\section*{Stokes shift and relaxation energy in the linear configuration-coordinate model}

\paragraph{What the model assumes.}
A centre localised in a crystal has two non-degenerate electronic states, a ground state $g$ and an excited state $e$. The results below hold under four premises.
\begin{enumerate}
\item The Born--Oppenheimer separation holds, and the transition couples to one nuclear coordinate $Q$ of effective mass $M$.
\item The ground-state potential is harmonic with angular frequency $\omega$, and the difference between the two potentials is linear in $Q$.
\item The transition is of electric-dipole type and is treated by the golden rule. Its electronic matrix element is independent of $Q$ (Condon approximation), and the refractive index of the host is constant across the bands.
\item The rest of the lattice is a heat bath at temperature $T$. Before absorption or emission, the vibration has reached equilibrium in the potential of the initial electronic state. The widths of the vibrational levels are set to zero.
\end{enumerate}
The Stokes shift is an absorption energy minus an emission energy, so it needs a rule that assigns one energy to a whole band. Three rules are treated here: the vertical energy, the centroid and the maximum of the envelope.

\paragraph{Why linear coupling means equal frequencies.}
Measure $Q$ and the energy from the ground-state minimum. Premise 2 reads
\begin{equation}
U_g(Q)=\tfrac12M\omega^2Q^2,\qquad U_e(Q)=U_g(Q)+E_v-fQ ,
\label{eq:linear}
\end{equation}
where $E_v$ is the gap at $Q=0$ and $f$ is the force that acts on the coordinate there after excitation. A linear term leaves the second derivative unchanged, so both potentials have the frequency $\omega$. Completing the square gives
\begin{equation}
U_e(Q)=E_0+\tfrac12M\omega^2(Q-\Delta Q)^2,\qquad
\Delta Q=\frac{f}{M\omega^2},\qquad E_0=E_v-E_{\rm rel},
\label{eq:square}
\end{equation}
with the relaxation energy
\begin{equation}
E_{\rm rel}=U_e(0)-U_e(\Delta Q)=\frac{f^2}{2M\omega^2}=\tfrac12M\omega^2\Delta Q^2 .
\label{eq:rel}
\end{equation}
The Huang--Rhys factor is defined as this energy in units of the vibrational quantum:
\begin{equation}
S=\frac{E_{\rm rel}}{\hbar\omega}=\frac{M\omega\,\Delta Q^2}{2\hbar}.
\label{eq:S}
\end{equation}
It is even in $\Delta Q$, so an inward and an outward relaxation of the same size have the same $S$. The zero-point energies of the two parabolas are equal and cancel in a transition. Hence $E_0$ is both the distance between the minima and the energy of the zero-phonon line.

\paragraph{Which mass enters.}
Let the motion displace atom $i$, of mass $M_i$, by $\mathbf u_i=\mathbf b_iQ$ with fixed vectors $\mathbf b_i$. The kinetic energy is $\tfrac12\sum_iM_i|\mathbf b_i|^2\dot Q^2$, and therefore
\begin{equation}
M=\sum_iM_i|\mathbf b_i|^2,\qquad M\Delta Q^2=\sum_iM_i|\Delta\mathbf u_i|^2 ,
\label{eq:mass}
\end{equation}
where $\Delta\mathbf u_i=\mathbf b_i\Delta Q$ is the shift of the equilibrium position of atom $i$. Rescaling $Q$ by a factor $\kappa$ multiplies $\Delta Q$ by $\kappa$ and divides $M$ by $\kappa^2$. Thus $M$ and $\Delta Q$ separately depend on a convention, while $S$ and $E_{\rm rel}$ do not. For a breathing motion of $N_c$ equal neighbours of mass $M_c$, with $Q$ the radial displacement of each, $M=N_cM_c$.

\paragraph{Why the relaxation energy counts twice.}
A vertical transition changes the electronic state at fixed nuclear position and momentum, so its photon energy is $U_e-U_g=E_v-fQ$. Absorption is taken at the ground-state minimum $Q=0$, and emission at the excited-state minimum $Q=\Delta Q$. Since $f\Delta Q=2E_{\rm rel}$ and $E_v=E_0+E_{\rm rel}$,
\begin{equation}
E_{\rm abs}=E_0+S\hbar\omega,\qquad E_{\rm em}=E_0-S\hbar\omega,\qquad
E_{\rm abs}-E_{\rm em}=2S\hbar\omega .
\label{eq:vertical}
\end{equation}
We require $E_0>S\hbar\omega$, so that $E_{\rm em}$ is positive. Absorption leaves the centre at a height $E_{\rm rel}$ above the excited-state minimum, and relaxation passes this energy to the bath. Emission then leaves it at the height $U_g(\Delta Q)$ above the ground-state minimum. With equal curvatures this second height is again $E_{\rm rel}$, which accounts for the factor 2.

\paragraph{How the displacement acts on the vibrational states.}
To connect these points on the parabolas with the bands, quantise the coordinate as $Q=Q_0(a+a^\dagger)$, with $[a,a^\dagger]=1$ and the zero-point amplitude $Q_0=\sqrt{\hbar/2M\omega}$. Put $N=a^\dagger a$ and $\lambda=\Delta Q/2Q_0$; by Eq.~\eqref{eq:S}, $\lambda^2=S$. Replacing $Q$ by $Q-\Delta Q$ at fixed momentum replaces $a$ by $a-\lambda$, so the two vibrational Hamiltonians are
\begin{equation}
H_g=\hbar\omega\left(N+\tfrac12\right),\qquad
H_e=E_0+\hbar\omega\left[(a^\dagger-\lambda)(a-\lambda)+\tfrac12\right].
\end{equation}
Define the unitary operator $D(\beta)=\exp(\beta a^\dagger-\beta^*a)$ and write $D=D(\lambda)$. The commutator of the exponent with $a$ is a number, so the commutator series ends after its first correction:
\begin{equation}
DaD^\dagger=a-\lambda,\qquad D^\dagger aD=a+\lambda .
\label{eq:shift}
\end{equation}
It follows that $H_e=E_0+DH_gD^\dagger$. If $|n\rangle$ are the vibrational eigenstates of $g$, those of $e$ are $D|n\rangle$.

\paragraph{Why the two bands are mirror images.}
Let $m$ label the initial and $n$ the final vibrational level, so that $p=n-m$ is the net number of phonons created. By premise 3 the electronic matrix element factors out of the transition amplitude and leaves a vibrational overlap. Absorption has the overlap $\langle n|D^\dagger|m\rangle$ and the photon energy $E_0+p\hbar\omega$. Emission has the overlap $\langle n|D|m\rangle$ and the photon energy $E_0-p\hbar\omega$.

The parity operation reverses the signs of $a$ and $a^\dagger$, turns $D$ into $D^\dagger$, and multiplies $|n\rangle$ by $(-1)^n$. The two overlaps therefore differ by the factor $(-1)^{n+m}$ and have the same modulus. By premise 4 the initial populations are also the same in both cases:
\begin{equation}
P_m=\left(1-e^{-\hbar\omega/k_BT}\right)e^{-m\hbar\omega/k_BT},\qquad
C\equiv\sum_m(2m+1)P_m=\coth\frac{\hbar\omega}{2k_BT}.
\label{eq:C}
\end{equation}
One set of weights thus serves both bands,
\begin{equation}
W_p=\sum_{m\ge\max(0,-p)}P_m\,|\langle m+p|D|m\rangle|^2 ,
\label{eq:W}
\end{equation}
and completeness of the final states gives $\sum_pW_p=1$. The normalised line-shape functions, defined on the whole real axis of the energy $E$, are
\begin{equation}
L_{\rm abs}(E)=\sum_pW_p\,\delta(E-E_0-p\hbar\omega),\qquad
L_{\rm em}(E)=\sum_pW_p\,\delta(E-E_0+p\hbar\omega).
\label{eq:L}
\end{equation}
Each is the reflection of the other about $E_0$. The words centroid, width and envelope refer below to these functions unless another weighting is stated.

\paragraph{Why the temperature drops out of the centroids.}
The moments of the bands can be found without the individual overlaps. Equation~\eqref{eq:shift} gives $D^\dagger ND=N+\lambda(a+a^\dagger)+S$. For a fixed initial level $m$, completeness then yields
\begin{equation}
\sum_n(n-m-S)^k\,|\langle n|D|m\rangle|^2=\langle m|X^k|m\rangle,\qquad
X=N-m+\lambda(a+a^\dagger).
\end{equation}
The action of $X$ on the initial state is
\begin{equation}
X|m\rangle=\lambda\left(\sqrt{m+1}\,|m+1\rangle+\sqrt m\,|m-1\rangle\right).
\end{equation}
This vector is orthogonal to $|m\rangle$, so the moment with $k=1$ vanishes. Its squared norm, $S(2m+1)$, is the moment with $k=2$. The moment with $k=3$ is the expectation value of $X$ in this vector. There $N-m$ takes the values $+1$ and $-1$ on the two components, while $a+a^\dagger$ contributes nothing because they differ by two quanta; the result is $S[(m+1)-m]=S$. Averaging over $P_m$ gives
\begin{equation}
\langle p\rangle=S,\qquad \langle(p-S)^2\rangle=SC,\qquad \langle(p-S)^3\rangle=S .
\label{eq:moments}
\end{equation}
Insert the first of these into Eq.~\eqref{eq:L}. The centroids $\bar E=\int E\,L(E)\,dE$ coincide with the vertical energies, and their separation is
\begin{equation}
\Delta_{\rm cen}=\bar E_{\rm abs}-\bar E_{\rm em}=2S\hbar\omega=2E_{\rm rel}
\label{eq:centroid}
\end{equation}
at every temperature. The populations drop out because each initial level by itself creates $S$ phonons on average. Half the difference of the centroids is therefore $E_{\rm rel}$, and half their sum is $E_0$.

The temperature does enter the variance, which is the same for both bands:
\begin{equation}
\sigma^2=S(\hbar\omega)^2\coth\frac{\hbar\omega}{2k_BT}.
\label{eq:width}
\end{equation}
The positive third moment in Eq.~\eqref{eq:moments} shows that neither band is symmetric about its centroid, so the position of the maximum needs a calculation of its own.

\paragraph{Which line is strongest at zero temperature.}
At $T=0$ the initial level is $m=0$. The Baker--Campbell--Hausdorff formula gives $D=e^{-S/2}e^{\lambda a^\dagger}e^{-\lambda a}$. The last factor leaves $|0\rangle$ unchanged, and $(a^\dagger)^p|0\rangle=\sqrt{p!}\,|p\rangle$, so
\begin{equation}
W_p=e^{-S}\frac{S^p}{p!},\qquad p=0,1,2,\dots
\label{eq:poisson}
\end{equation}
The zero-phonon line carries the fraction $e^{-S}$ of the band. Since $W_p/W_{p-1}=S/p$, the weights rise while $p<S$ and fall once $p>S$. For non-integer $S$ the strongest line has $p=\lfloor S\rfloor$, the integer part of $S$, and the strongest lines of the two bands are $2\lfloor S\rfloor\hbar\omega$ apart. For integer $S$ the lines $p=S-1$ and $p=S$ are equally strong, and their midpoint lies at $S-\tfrac12$.

\paragraph{Where the missing quantum in $2S-1$ comes from.}
A set of sharp lines acquires an envelope once an interpolation is chosen. At $T=0$ we take $S\ge1$ and continue Eq.~\eqref{eq:poisson} to real $p>-1$ as $e^{-S}S^p/\Gamma(p+1)$. Setting the logarithmic derivative to zero gives the condition for the maximum $p_0$:
\begin{equation}
\psi(p_0+1)=\ln S ,
\label{eq:psi}
\end{equation}
where $\psi=\Gamma'/\Gamma$ is the digamma function. On the positive axis $\psi$ increases from $-\infty$ to $+\infty$, so there is one root, and it is a maximum.

Put $x=p_0+\tfrac12$. The identity $\int_s^{s+1}\psi(t)\,dt=\ln s$ and the increase of $\psi$ imply $\psi(s)<\ln s$. With $s=x+\tfrac12$, Eq.~\eqref{eq:psi} then gives $x>S-\tfrac12>0$. For a sharper statement, use Gauss's integral for $\psi$ and Frullani's integral for the logarithm:
\begin{equation}
\psi(s)=\int_0^\infty\left(\frac{e^{-t}}{t}-\frac{e^{-st}}{1-e^{-t}}\right)dt,\qquad
\ln x=\int_0^\infty\frac{e^{-t}-e^{-xt}}{t}\,dt .
\end{equation}
Their difference at $s=x+\tfrac12$ is
\begin{equation}
\epsilon\equiv\ln\frac Sx=\int_0^\infty e^{-xt}\left[\frac1t-\frac1{2\sinh(t/2)}\right]dt .
\label{eq:eps}
\end{equation}
The bracket is positive because $\sinh u>u$ for $u=t/2>0$. It is smaller than $t/24$ if $(1-u^2/6)\sinh u/u<1$. This inequality holds because the coefficient of $u^{2j}$ on its left side, $1/(2j+1)!-1/[6(2j-1)!]$, is zero for $j=1$ and negative for $j\ge2$. Integration gives $0<\epsilon<1/(24x^2)$.

Now define $\eta=S-x=S(1-e^{-\epsilon})$, which lies between $0$ and $S\epsilon$. Using $x>S-\tfrac12$ in the bound on $\epsilon$, we obtain
\begin{equation}
p_0=S-\tfrac12-\eta,\qquad 0<\eta<\frac{S}{6(2S-1)^2}.
\label{eq:bound}
\end{equation}
The envelope maxima lie at $E_0\pm p_0\hbar\omega$, so their separation is
\begin{equation}
\Delta_{\max}(0)=(2S-1-2\eta)\,\hbar\omega\simeq(2S-1)\,\hbar\omega .
\label{eq:max0}
\end{equation}
The bracket in Eq.~\eqref{eq:eps} is $t/24+O(t^3)$ at small $t$. Watson's lemma therefore gives $\epsilon=1/(24x^2)+O(x^{-4})$, and $\eta=1/(24S)+O(S^{-3})$ for large $S$.

Each maximum is thus displaced from its centroid towards $E_0$ by half a quantum, plus $\eta\hbar\omega$. The value $p=S-\tfrac12$ also solves $E_0+(p+\tfrac12)\hbar\omega=U_e(0)$. Up to $\eta$, the absorption envelope peaks at the vibrational energy for which a classical turning point of the excited state lies above the ground-state minimum.

\paragraph{Whether the maxima keep their places on heating.}
For $T>0$ form the characteristic function $\chi(\theta)=\sum_pW_pe^{ip\theta}$. Equation~\eqref{eq:W}, completeness and the relation $e^{i\theta N}De^{-i\theta N}=D(\lambda e^{i\theta})$ turn it into a thermal average:
\begin{equation}
\chi(\theta)=\left\langle D(-\lambda)\,D(\lambda e^{i\theta})\right\rangle
=e^{iS\sin\theta}\left\langle D\!\left(\lambda e^{i\theta}-\lambda\right)\right\rangle .
\end{equation}
The second form follows from the Baker--Campbell--Hausdorff formula. For a harmonic oscillator in equilibrium and an operator $A$ linear in $a$ and $a^\dagger$, Bloch's identity states that $\langle e^A\rangle=e^{\langle A^2\rangle/2}$. It gives $\langle D(\beta)\rangle=e^{-C|\beta|^2/2}$, and here $|\beta|^2=2S(1-\cos\theta)$. Fourier inversion of $\chi$ then yields
\begin{equation}
W_p=\frac1\pi\int_0^\pi e^{-SC(1-\cos\theta)}\cos(S\sin\theta-p\theta)\,d\theta .
\label{eq:fourier}
\end{equation}
We take this integral, read for real $p$, as the envelope at temperature $T$. Its maximum $p_T$ satisfies
\begin{equation}
\int_0^\pi\theta\,e^{-SC(1-\cos\theta)}\sin(S\sin\theta-p_T\theta)\,d\theta=0 .
\label{eq:pT}
\end{equation}
Let $S$ be large at fixed $C$. The exponential confines $\theta$ to values of order $S^{-1/2}$, and to leading order the envelope is a Gaussian centred on $p=S$. Write $p_T=S+y$ with $y$ of order one. Up to relative corrections of order $1/S$, the exponential becomes $e^{-SC\theta^2/2}$ and the sine becomes $-y\theta-S\theta^3/6$. With this Gaussian weight the integral of $\theta^4$ is $3/(SC)$ times that of $\theta^2$. Equation~\eqref{eq:pT} reduces to $y+1/(2C)=O(1/S)$, and the separation $2p_T\hbar\omega$ of the maxima is
\begin{equation}
\Delta_{\max}(T)=\left[2S-\tanh\frac{\hbar\omega}{2k_BT}+O(1/S)\right]\hbar\omega .
\label{eq:maxT}
\end{equation}
At $T=0$ this reproduces the $(2S-1)\hbar\omega$ of Eq.~\eqref{eq:max0}, so the two interpolations agree to this order. On heating, the hyperbolic tangent decreases and the maxima move outwards towards the fixed centroids.

\paragraph{Which spectrum has the fixed centroid.}
Under premise 3, the absorption cross-section is proportional to $E\,L_{\rm abs}(E)$. The rate of spontaneous emission of photons per unit energy is proportional to $E^3L_{\rm em}(E)$. Both statements refer to $E>0$. Suppose that $\sigma$ and $\hbar\omega$ are small compared with $E_{\rm em}$, and linearise each prefactor as $E^k\simeq\bar E^k[1+k(E-\bar E)/\bar E]$. The normalisation is then $\bar E^k$, and the centroid moves up by $k\sigma^2/\bar E$. To this order the centroids of the weighted spectra are separated by
\begin{equation}
\Delta_{\rm spec}\simeq2S\hbar\omega-\sigma^2\left(\frac3{E_{\rm em}}-\frac1{E_{\rm abs}}\right).
\label{eq:spec}
\end{equation}
The bracket is positive because $E_{\rm em}<E_{\rm abs}$, and $\sigma^2$ grows with $T$, so $\Delta_{\rm spec}$ falls on heating. The two spectra must be divided by $E$ and $E^3$, respectively, before Eq.~\eqref{eq:centroid} is applied to them.

\paragraph{Numerical illustration: an F-type centre in a model gate oxide.}
Consider an electron bound in an oxygen vacancy and coupled to the breathing motion of its cation neighbours. All parameters are assumed, and the results belong to this model. We take $N_c=4$ neighbours of mass $M_c=27$~amu, a quantum $\hbar\omega=50$~meV, a radial shift $\Delta Q=0.1$~\AA{} of each neighbour, and a zero-phonon energy $E_0=3$~eV.

Equation~\eqref{eq:mass} gives $M=108$~amu, so the zero-point amplitude is $Q_0=0.0197$~\AA. Equations~\eqref{eq:rel}, \eqref{eq:S} and \eqref{eq:vertical} give
\begin{equation}
\begin{aligned}
S&=6.459, & E_{\rm rel}&=323.0\ \mathrm{meV},\\
E_{\rm abs}&=3.323\ \mathrm{eV}, & E_{\rm em}&=2.677\ \mathrm{eV}.
\end{aligned}
\end{equation}
At $T=0$ the zero-phonon line carries 0.157\,\% of each band, and the strongest line has $p=6$. The root of Eq.~\eqref{eq:psi} is $p_0=5.953$, which puts the envelope maxima 595.3~meV apart. The estimate $(2S-1)\hbar\omega$ is 595.9~meV. It is too large by 0.64~meV, within the bound of 0.76~meV that follows from Eq.~\eqref{eq:bound}.

The table lists the width from Eq.~\eqref{eq:width} and the centroid separation from Eq.~\eqref{eq:centroid}. Its last two columns give the separation of the maxima, first from the numerical root of Eq.~\eqref{eq:pT} and then from Eq.~\eqref{eq:maxT} without the remainder. All energies are in meV.
\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $C$ & $\sigma$ & $\Delta_{\rm cen}$ & $2p_T\hbar\omega$ & large-$S$ form\\
\hline
0 & 1 & 127.1 & 645.9 & 595.3 & 595.9\\
300 & 1.34 & 147.0 & 645.9 & 607.2 & 608.5\\
600 & 2.23 & 189.6 & 645.9 & 622.6 & 623.5\\
\hline
\end{tabular}
\end{center}
The bands broaden and their maxima move apart, while the centroid separation stays at $2E_{\rm rel}$. If the prefactors $E$ and $E^3$ are left in the spectra, the first-order formula \eqref{eq:spec} lowers the centroid separation by 13~meV at $T=0$ and by 18~meV at 300~K. Half the separation of the envelope maxima underestimates the relaxation energy by 7.8\,\% at $T=0$ and by 6.0\,\% at 300~K, whereas half the separation of the line-shape centroids equals $E_{\rm rel}=323.0$~meV at both temperatures.

Compared with the fixed centroid separation $2S\hbar\omega$, both the separation of the envelope maxima and $\Delta_{\rm spec}$ are too small, and the figure shows that they move in opposite directions with temperature for $S=6.459$, $\hbar\omega=50$~meV and $E_0=3$~eV. The separation of the maxima from Eq.~\eqref{eq:pT} starts near $(2S-1)\hbar\omega$ and rises towards $2S\hbar\omega$, staying just below the large-$S$ form \eqref{eq:maxT}. The first-order result \eqref{eq:spec} for the spectra with their prefactors left in falls away from $2S\hbar\omega$ as the bands broaden.

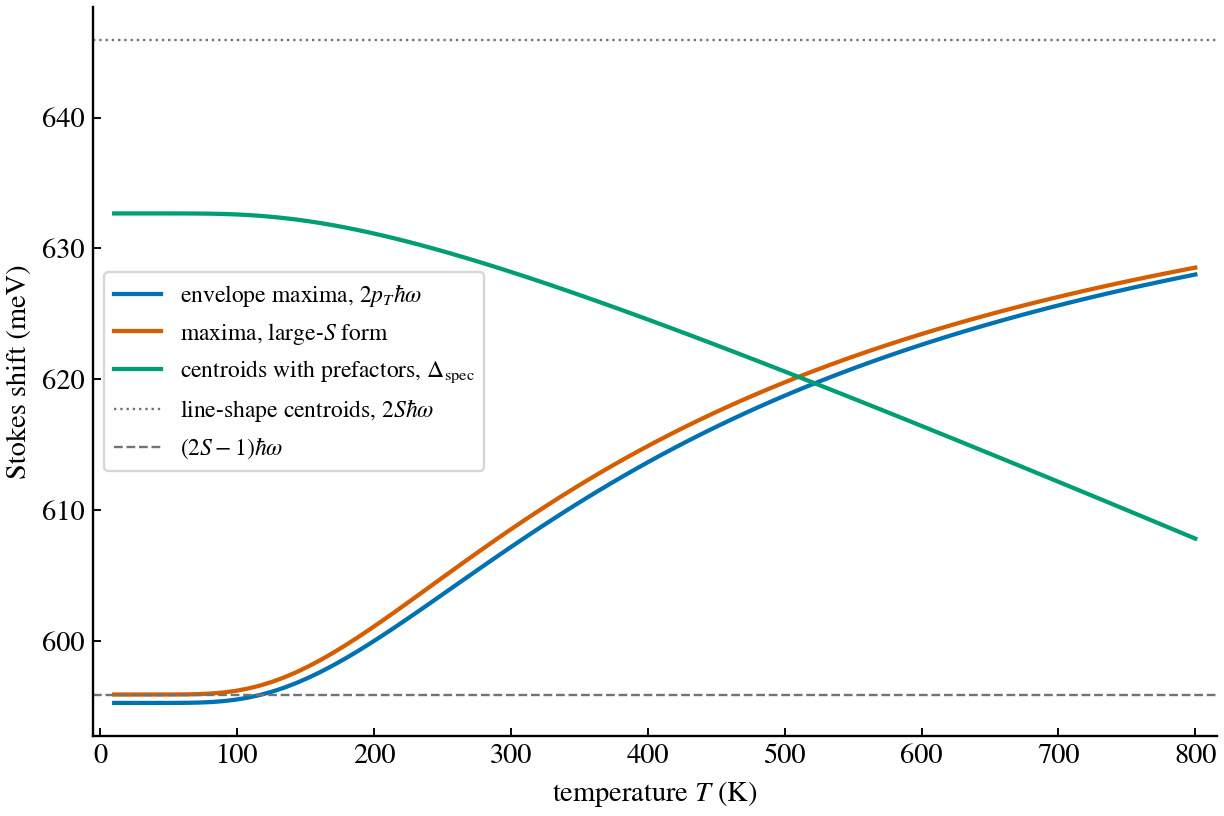

